## Uniform site density in the area scaling of oxide lifetime

A power MOSFET chip of gate-oxide area $A_1$ is scaled to a module of $N=20$ equally stressed parallel chips, so $A_2=NA_1$. The module fails at the first oxide breakdown on any chip. Let $t_p$ be the time by which a fraction $p$ of a population has failed, with $0<p<1$, and let $L=-\ln(1-p)$.

### Where the assumption enters

Suppose that breakdown sites are independent and that every chip has the same mean site density. The number of sites broken down on one chip by time $t$ is then Poisson distributed, with mean $x=(t/\eta)^\beta$. The survival probabilities of chip and module are

$$S_1=e^{-x},\qquad S_N=e^{-Nx}.$$

Setting each equal to $1-p$ gives $x_1=L$ and $x_N=L/N$, hence

$$\frac{t_p(A_2)}{t_p(A_1)}=N^{-1/\beta}=\left(\frac{A_1}{A_2}\right)^{1/\beta}.$$

Uniform density enters through the exponent of $S_1$, which is strictly proportional to $x$.

### Letting the density vary from chip to chip

Now let the mean number of broken-down sites on a chip be $Gx$. The factor $G\ge 0$ is drawn independently for each chip, with mean 1 and finite variance $v$. Given $G$, the sites remain independent, and $\beta$ remains the time exponent of their mean number. Averaging over $G$ gives

$$S_1=\langle e^{-xG}\rangle=1-x+\tfrac12(1+v)x^2+o(x^2),$$

$$-\ln S_1=x-\tfrac12 v x^2+o(x^2).$$

Because the chips are independent, $S_N=S_1^N$. The chip therefore reaches $p$ when $-\ln S_1=L$, and the module when $-\ln S_1=L/N$. Inverting the series for small $L$,

$$x_1=L+\tfrac12 vL^2+o(L^2),\qquad x_N=\frac LN+\frac{vL^2}{2N^2}+o(L^2).$$

Dividing, and taking the power $1/\beta$, gives

$$\frac{t_p(A_2)}{t_p(A_1)}=N^{-1/\beta}\left[1-\frac{vL}{2\beta}\left(1-\frac1N\right)+o(L)\right].$$

The first correction is negative for $v>0$ and $N>1$. The scatter lengthens $x_1$ by the relative amount $vL/2$, but $x_N$ by only $vL/(2N)$.

If all chips of a module share one $G$, then $S_N=\langle e^{-NxG}\rangle$ depends on $Nx$ alone, and the ratio returns to $N^{-1/\beta}$.

### Size for the module

Take a model with assumed $\beta=2$ and assumed $v=0.25$. Uniform density gives a lifetime ratio of 0.2236. The first correction lowers it as follows:

- At $p=0.01$, by 0.060 %, to 0.2235.
- At $p=0.5$, by 4.1 %, to 0.2144.

A gamma distribution for $G$ tests the truncation at these values of $L$. It gives $S_1=(1+vx)^{-1/v}$, so that $x_1=(e^{vL}-1)/v$ and

$$\frac{t_p(A_2)}{t_p(A_1)}=\left(\frac{e^{vL/N}-1}{e^{vL}-1}\right)^{1/\beta}.$$

This closed form yields 0.2235 at $p=0.01$ and 0.2145 at $p=0.5$. For this model, the first-order ratio agrees with it to within one part in a thousand at both failure fractions.

The plot below shows the lifetime ratio against $p$ for $N=20$ and $\beta=2$, with the gamma closed form and the first-order result each drawn for $v=0.25$ and for a larger scatter, $v=1$. All four curves start near the uniform-density value and fall as $p$ grows, more steeply for the larger $v$. For $v=0.25$ the two results nearly coincide over the whole range, whereas for $v=1$ the first-order ratio drops visibly below the closed form at large $p$.

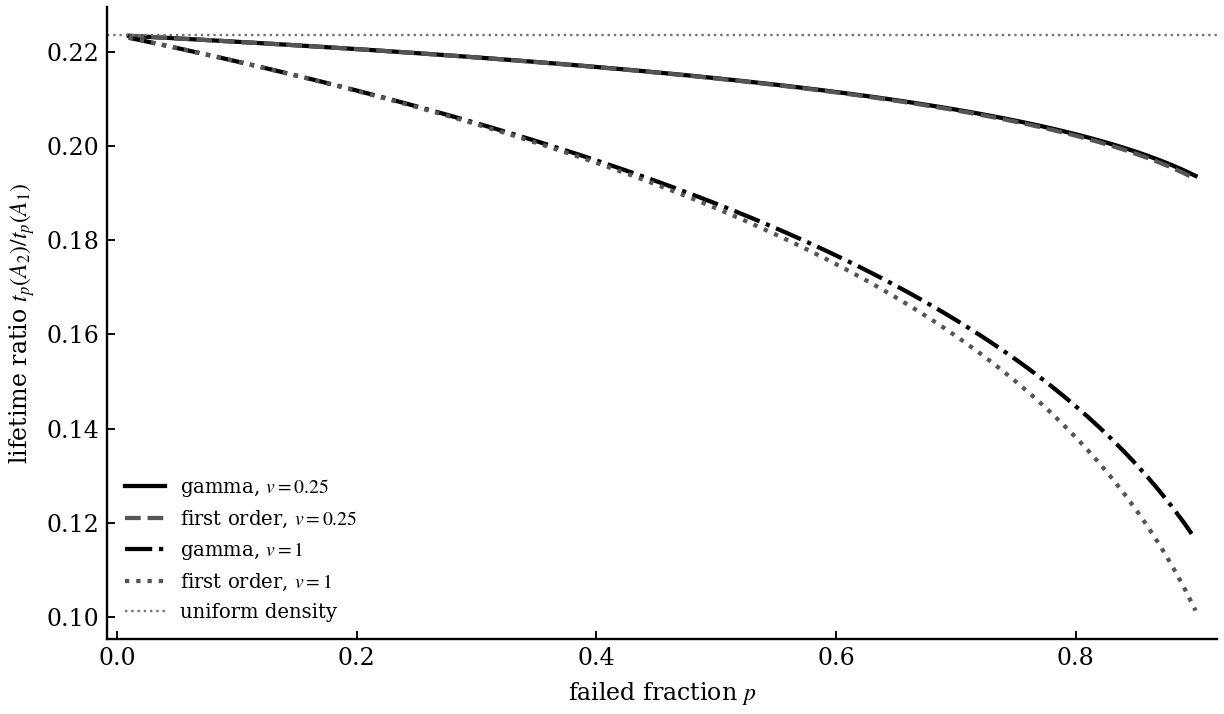

